# Edge shifts and diffraction amplitudes

A ruler laid on a lithography mask measures how far its edges have moved. A lens responds to something else: the amplitudes $t_k$ of the diffraction orders, which are the Fourier components of the mask's transmission. For a mask of period $p$, order $k$ belongs to a ripple of period $p/k$. Moving one edge by a small distance $d$ changes every order by an amount of size $d/p$, with a phase set by the edge's position. Many edge shifts can therefore add up on the ruler and largely cancel in the light.

The masks below were calculated for 193 nm light and $p=240$ nm, with the period and all edge positions scaled to the wafer. Mask B is mask A with every edge moved to the right. Mask C takes its three narrow openings from B and its wide opening from A.

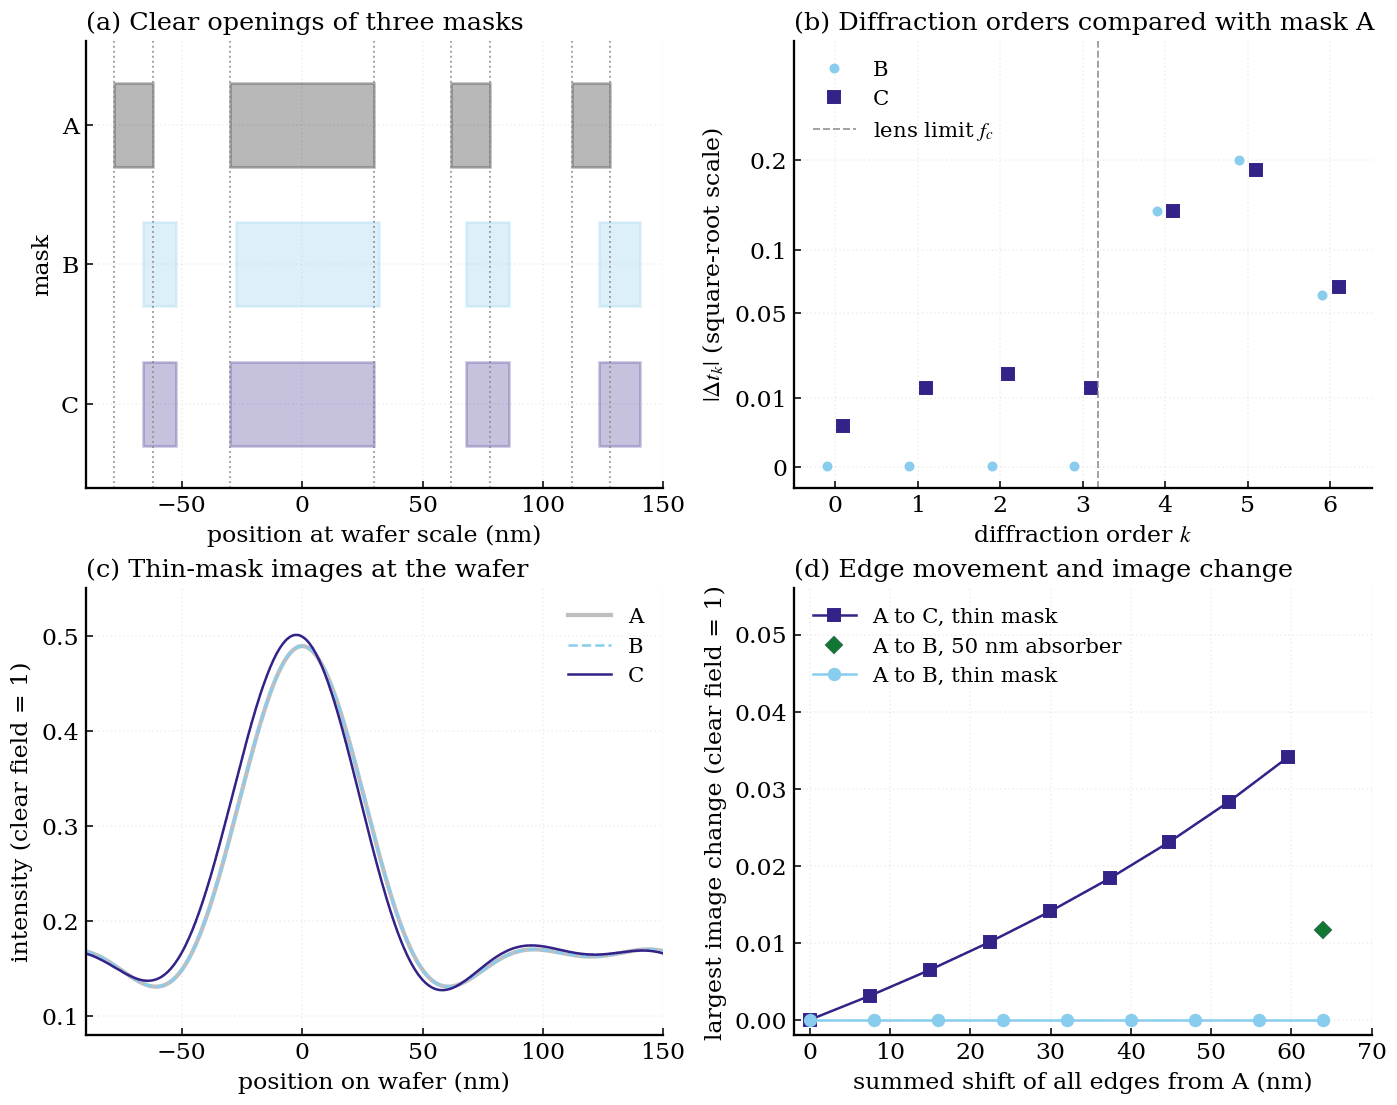

Begin in panel (d), where the ruler supplies the horizontal axis. The last light-blue circle lies farther right than the last dark square, so B has moved more than C in total, yet only C has changed the thin-mask image. The horizontal distance between these two markers is the summed shift of the wide opening's two edges, the only edges in which B and C differ.

That distance also predicts a diffraction amplitude. In panel (b), B matches A in every order to the left of the lens limit. There, C's mismatch with A must equal its mismatch with B, and so comes from the wide opening alone. For order 2 the ripple period is 120 nm, and the opening's edges are about 60 nm apart, half a ripple. This reverses the phase between them. A second reversal arises because a shift to the right closes the opening at its left edge and extends it at its right edge. The two reversals cancel, and the contributions add:

$$|\Delta t_2|\approx\frac{\text{distance between the last markers in (d)}}{240\ \text{nm}}\approx 0.02.$$

Compare this with the dark square at $k=2$ in panel (b), remembering that the vertical scale is a square-root one. A length from one panel has given an amplitude in another.

The same square shows how strongly the narrow openings cancel among themselves. Their edges moved by about 60 nm in total. Had all the contributions been in phase, order 2 would have changed by $60/240=0.25$, more than ten times what is found. The small remainder is what the wide opening's movement removes in B.

This bookkeeping assumes a mask so thin that it simply multiplies the incoming wave. Inside a thicker absorber, light is scattered between orders, and those beyond the lens limit can influence those within it. The green diamond shows the result for a model absorber with an actual thickness of 50 nm on the mask: the edge shifts are those of B, but the image now changes.